What moves the critical radius of a blister?

Lecturer: An aluminium wall carries an alumina coating of thickness h = 10 µm. Over a circle of radius a the coating has come loose, though it still lies flat. Wall and coating are cooled together by ΔT = 200 K from a stress-free state. Above a critical radius a_c the loose patch buckles into a blister. Which way does a_c move, and how far, if one thing changes at a time?

A. The cooling is 300 K.
B. The thickness is 20 µm.
C. The coating's Young's modulus E doubles from an assumed 300 GPa.
D. Its Poisson ratio ν rises from an assumed 0.25 to an assumed 0.35.
E. Its expansion coefficient α_f rises from an assumed 7 to an assumed 10.5 ppm/K.
F. The wall is warmed by 200 K instead of cooled.

Student: What may I take for granted?

Lecturer: The coating is isotropic, linearly elastic and thin, h ≪ a. The wall is thick enough to impose its own thermal strain. The bonded coating around the patch holds the rim flat, with zero deflection and zero slope, and the loose area doesn't spread. For the wall, α_w = 23.1 ppm/K (Kaye and Laby Online), and both expansion coefficients are held constant during the temperature change. Since the coating's properties are assumed, the results belong to this model.

Student: But the patch is loose. Why should it carry any stress?

Lecturer: Its rim is still held. On cooling, the wall shrinks more than the coating would by itself, so the flat patch is squeezed by the strain

ε = (α_w − α_f)ΔT

in both in-plane directions. With no stress across the thickness, Hooke's law gives, counting compression as positive,

σ = Eε/(1 − ν).

Here that is 1.29 GPa.

Student: And when does it buckle?

Lecturer: When a small deflection w can balance itself:

D∇⁴w + σh∇²w = 0, with D = Eh³/[12(1 − ν²)].

Put q² = σh/D. The round solution that is finite at the centre and zero at the rim is

w = A[J₀(qr) − J₀(qa)].

Zero slope at the rim requires J₁(qa) = 0. The first positive root is qa = μ = 3.832, so the critical stress is

σ_c = μ²D/(ha²) = k[E/(1 − ν²)](h/a)², with k = μ²/12 = 1.22.

Student: You picked a round shape. Couldn't a lobed one buckle earlier? And isn't the wall in the way?

Lecturer: With n nodal diameters, the shape is [J_n(qr) − J_n(qa)(r/a)ⁿ] cos nθ, and zero slope gives J_{n+1}(qa) = 0. The first positive zero of J_{n+1} grows with n, so n = 0 buckles first. As for the wall, J₀(qr) falls all the way from the centre to the rim in this mode. For A > 0 the whole patch therefore lifts away from the wall.

Setting σ = σ_c gives

a_c = h √{k/[(1 + ν)(α_w − α_f)ΔT]}.

For the starting case a_c = 174 µm. Now predict the changes before you calculate them.

Student: A is easy. More cooling means more stress, so smaller patches buckle. The stress grows by half, so a_c shrinks by a third?

Lecturer: The direction is right. For the size, remember that the critical stress varies as 1/a². To match a stress 3/2 times as large, a_c must be multiplied by √(2/3).

Student: For B, a thicker coating pushes harder on its rim. Shouldn't it buckle more easily?

Lecturer: The force per length of rim, σh, does double. But the bending stiffness D grows as h³, eightfold here. Stiffness gains on load by a factor of four, and a_c doubles.

Student: Then C must matter. A stiffer coating has twice the stress!

Lecturer: It also has twice the resistance to bending. Mismatch fixes a strain, and buckling sets in at a critical strain that doesn't contain E. The stress rises to 2.58 GPa, while a_c stays put.

Student: By that logic ν should cancel too.

Lecturer: Compare the two factors. The load contains 1/(1 − ν), and the stiffness contains 1/[(1 − ν)(1 + ν)]. Both grow in case D, but load divided by stiffness is proportional to 1 + ν. Load wins, and a_c falls.

Student: For E, the coating's coefficient goes up by half. So a_c falls as in A?

Lecturer: What counts is the difference between wall and coating. A higher α_f brings the coating closer to the aluminium. The mismatch drops from 16.1 to 12.6 ppm/K, so a_c rises.

Student: And F just reverses the sign, so the patch buckles the other way?

Lecturer: Warming stretches the coating. Under tension, any deflection of the clamped patch costs bending energy and also work against the tension. Both contributions are positive, so the flat state is stable at every radius, and there is no a_c.

Student: Let me put in the numbers, then.

Start: a_c = 174 µm
A, more cooling: 142 µm, down 18.4%
B, thicker coating: 349 µm, up 100.0%
C, doubled modulus: 174 µm, unchanged
D, higher Poisson ratio: 168 µm, down 3.8%
E, higher coating expansion: 197 µm, up 13.0%
F, warming: no critical radius

The signs agree with the reasoning. But what does case A mean for one particular patch? Its radius doesn't change when I cool further.

Lecturer: Then turn the formula round and ask for the cooling at which that patch buckles:

ΔT_c = k(h/a)²/[(1 + ν)(α_w − α_f)].

Try a = 160 µm with the starting properties.

Student: I get ΔT_c = 237 K. So it's still flat after 200 K, and it has buckled before the cooling reaches 300 K.

Lecturer: Yes. The patch kept its size, and the critical radius came down past it.

The critical radius falls as the cooling increases, while the patch radius stays at 160 µm; both are plotted for h = 10 µm, ν = 0.25, α_f = 7 ppm/K and α_w = 23.1 ppm/K. They meet at ΔT_c = 237 K. To the left of the crossing the patch is smaller than a_c and stays flat, and to the right it is larger and has buckled.

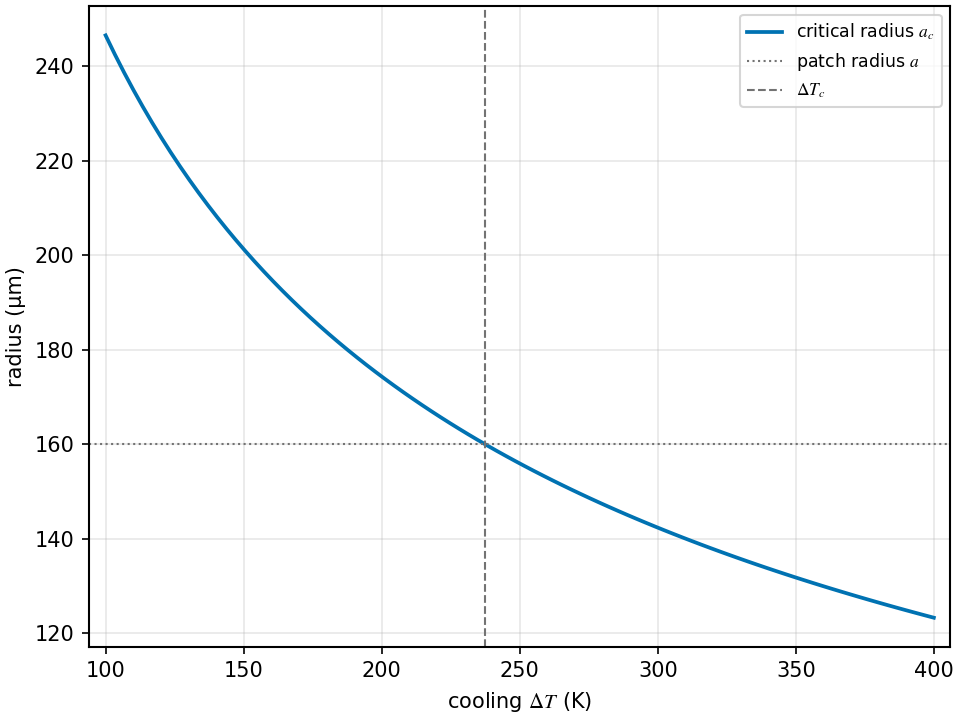

